# Early failure law with progressive breakdown

**Student:** A thin gate dielectric suffers its first breakdown, a leakage spot forms, and the spot then grows until the device fails. Why can't I simply call the first breakdown the end of life?

**Lecturer:** Because failure is defined here by the end of growth. Let me fix the premises.

1. Voltage and temperature are constant, and time $t$ runs from the start of stress.
2. The first breakdown occurs at a random time $T_1$. The spot then needs a further random time $T_2$ to reach the failure criterion. The device fails at $T=T_1+T_2$.
3. $T_1$ and $T_2$ are independent.
4. Both are Weibull variables with scales $t_1,t_2>0$ and slopes $b_1,b_2>0$:

$$P(T_i\le t)=1-e^{-(t/t_i)^{b_i}},\qquad i=1,2 .$$

We want $F(t)=P(T_1+T_2\le t)$ for times at which both

$$x_1=\left(\frac{t}{t_1}\right)^{b_1},\qquad x_2=\left(\frac{t}{t_2}\right)^{b_2}$$

are small compared with 1.

**Student:** Both steps must have happened by time $t$, and they are independent. Isn't the answer just $x_1x_2$?

**Lecturer:** That product estimates the probability that $T_1\le t$ and $T_2\le t$. Our condition is stricter: their sum must not exceed $t$. If the first breakdown comes at time $s$, growth has $t-s$ left, not $t$.

So condition on $s$. The density of $T_1$ is the derivative of its distribution,

$$f_1(s)=\frac{b_1s^{b_1-1}}{t_1^{b_1}}\,e^{-(s/t_1)^{b_1}},$$

and independence gives

$$F(t)=\int_0^t f_1(s)\left[1-e^{-((t-s)/t_2)^{b_2}}\right]ds .$$

Now put $s=vt$, so that $ds=t\,dv$. The powers of $t$ combine into $x_1$ and $x_2$:

$$F(t)=x_1\int_0^1 b_1v^{b_1-1}\,e^{-x_1v^{b_1}}\left[1-e^{-x_2(1-v)^{b_2}}\right]dv .$$

Nothing has been approximated so far.

**Student:** Next you will expand the exponentials and drop the rest. How do I know that the rest is harmless after integration?

**Lecturer:** We can trap the integral between two bounds instead. For $y\ge0$,

$$1-e^{-y}=\int_0^y e^{-z}\,dz .$$

On this interval $e^{-y}\le e^{-z}\le1$, hence

$$y\,e^{-y}\le 1-e^{-y}\le y .$$

Apply this with $y=x_2(1-v)^{b_2}$. Since $0\le v\le1$, we have $y\le x_2$, so $e^{-y}\ge e^{-x_2}$. In the same way, $e^{-x_1}\le e^{-x_1v^{b_1}}\le1$. Inserting these inequalities into the integral gives

$$C\,x_1x_2\,e^{-(x_1+x_2)}\le F(t)\le C\,x_1x_2,$$

with the pure number

$$C=b_1\int_0^1v^{b_1-1}(1-v)^{b_2}\,dv .$$

As $t\to0$, both $x_1$ and $x_2$ go to zero and the exponential on the left goes to 1. The ratio $F/(Cx_1x_2)$ therefore tends to 1.

**Student:** And $C$ is where the gamma functions come in?

**Lecturer:** Yes. Euler's beta integral, valid for $p,q>0$, is

$$\int_0^1v^{p-1}(1-v)^{q-1}\,dv=\frac{\Gamma(p)\Gamma(q)}{\Gamma(p+q)} .$$

Take $p=b_1$ and $q=1+b_2$, then use $b_1\Gamma(b_1)=\Gamma(1+b_1)$:

$$C=\frac{\Gamma(1+b_1)\Gamma(1+b_2)}{\Gamma(1+b_1+b_2)} .$$

The early failure law is thus

$$\boxed{F(t)\simeq\frac{\Gamma(1+b_1)\Gamma(1+b_2)}{\Gamma(1+b_1+b_2)}\left(\frac{t}{t_1}\right)^{b_1}\left(\frac{t}{t_2}\right)^{b_2}\qquad(x_1,x_2\ll1)}$$

where $\simeq$ means that the ratio of the two sides tends to 1 as $t\to0$.

**Student:** Can I check the prefactor without gamma functions?

**Lecturer:** Set $b_1=b_2=1$ and $t_1=t_2=\tau$, and write $x=t/\tau$. The convolution can be done by hand:

$$F=\int_0^x e^{-w}\left[1-e^{-(x-w)}\right]dw=1-(1+x)e^{-x}=\frac{x^2}{2}+O(x^3).$$

The formula gives $C=\Gamma(2)\Gamma(2)/\Gamma(3)=1/2$, which agrees. There is a picture behind it as well. At early times the pair $(T_1,T_2)$ has nearly uniform density in the square of side $t$, and the condition $T_1+T_2\le t$ keeps the triangle that is half of that square.

For general slopes, $(1-v)^{b_2}<1$ when $0<v\le1$, so

$$C<b_1\int_0^1v^{b_1-1}\,dv=1 .$$

Your product $x_1x_2$ has the right power of time but is too large by the factor $1/C$.

**Student:** I have a more serious objection. If growth is slow, a second spot can form while the first is still growing. It might grow faster and kill the device first. Your $T_1+T_2$ ignores it.

**Lecturer:** Then let us extend the model. Suppose spots appear as a Poisson process whose mean count by time $t$ is $(t/t_1)^{b_1}$. The probability of no spot is $e^{-(t/t_1)^{b_1}}$, so the first one still has our Weibull law. Give every spot its own independent growth time with the law of $T_2$, and let the device fail when any one spot reaches the criterion. Call the new failure probability $F_{\rm m}$.

Completion of the first spot is sufficient for failure, so $F_{\rm m}\ge F$. On the other side, the probability of at least one completed spot cannot exceed the mean number of completed spots:

$$F_{\rm m}(t)\le\int_0^t\frac{b_1s^{b_1-1}}{t_1^{b_1}}\left[1-e^{-((t-s)/t_2)^{b_2}}\right]ds\le C\,x_1x_2 .$$

The last step uses $1-e^{-y}\le y$ again. Together,

$$F\le F_{\rm m}\le C\,x_1x_2 .$$

Since $F/(Cx_1x_2)\to1$, the same limit holds for $F_{\rm m}$. Competing spots leave the leading early law unchanged.

**Student:** Fine. Now take a SiON gate dielectric of 1.5 nm at operating voltage, with growth as slow as first breakdown. Equal scales should roughly double the life. Can't I take the first-breakdown projection and multiply the time by two?

**Lecturer:** Let us test that on a model device. Thickness and voltage enter the law through the four Weibull parameters, and I assume these values for the device at its operating voltage:

| Quantity | Value | Status |
|---|---|---|
| $t_1$ | 3 × 10¹⁰ s | assumed |
| $t_2$ | 3 × 10¹⁰ s | assumed |
| $b_1$ | 1.1 | assumed |
| $b_2$ | 1.2 | assumed |
| service time $t$ | 3 × 10⁸ s | given |

The mean of a Weibull variable is $t_i\Gamma(1+1/b_i)$, and means add. Growth therefore multiplies the mean life by

$$1+\frac{t_2\,\Gamma(1+1/b_2)}{t_1\,\Gamma(1+1/b_1)}=1.97.$$

So your factor of two describes the mean. For the early failures, start with

$$x_1=0.00631,\qquad x_2=0.00398,\qquad C=0.430.$$

The law then gives

$$F\simeq C\,x_1x_2=1.079 × 10⁻⁵.$$

**Student:** How far can that be from the full convolution?

**Lecturer:** Our lower bound is $Cx_1x_2e^{-(x_1+x_2)}=1.068 \times 10^{-5}$, and numerical integration of the convolution gives $F=1.076 \times 10^{-5}$, between the two bounds. With competing spots included, the model gives $F_{\rm m}=1.078 \times 10^{-5}$, which lies between $F$ and the upper bound.

By comparison, the probability that the first breakdown has occurred by the service time is $1-e^{-x_1}=0.00629$.

**Student:** And in terms of time rather than probability?

**Lecturer:** Let $t'$ be the time at which first breakdown alone reaches the same small probability. To leading order,

$$\left(\frac{t'}{t_1}\right)^{b_1}=C\,x_1x_2 .$$

Divide by $x_1=(t/t_1)^{b_1}$ and solve:

$$\frac{t}{t'}=(C\,x_2)^{-1/b_1}=328.$$

At this failure level, growth stretches the allowed time by that factor, not by two. The reason is the slope: $F\propto t^{\,b_1+b_2}$, with $b_1+b_2=2.3$ here, whereas first breakdown alone follows $t^{\,b_1}$. An early failure needs an early breakdown and fast growth in the same device, and the small probabilities of the two multiply.

How does the time gained through growth depend on the failure level you allow? The plot shows the probability of first breakdown alone and the full convolution $F(t)$ against time, with $t_1=t_2=3 \times 10^{10}$ s, $b_1=1.1$ and $b_2=1.2$ held fixed. The horizontal gap between the curves is the factor in time: it is about 328 at the marked level, widens towards lower probabilities and closes up towards high ones.

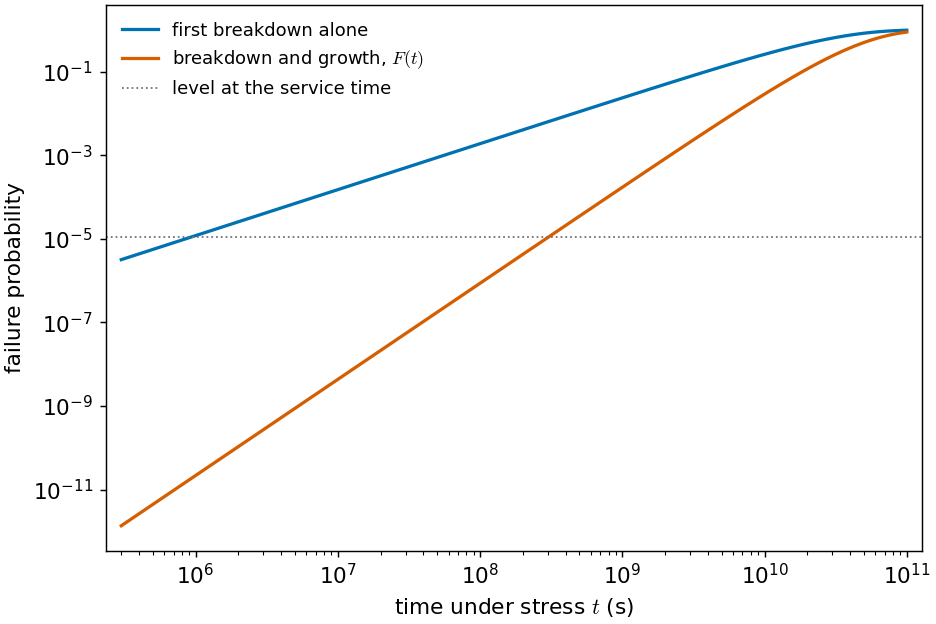

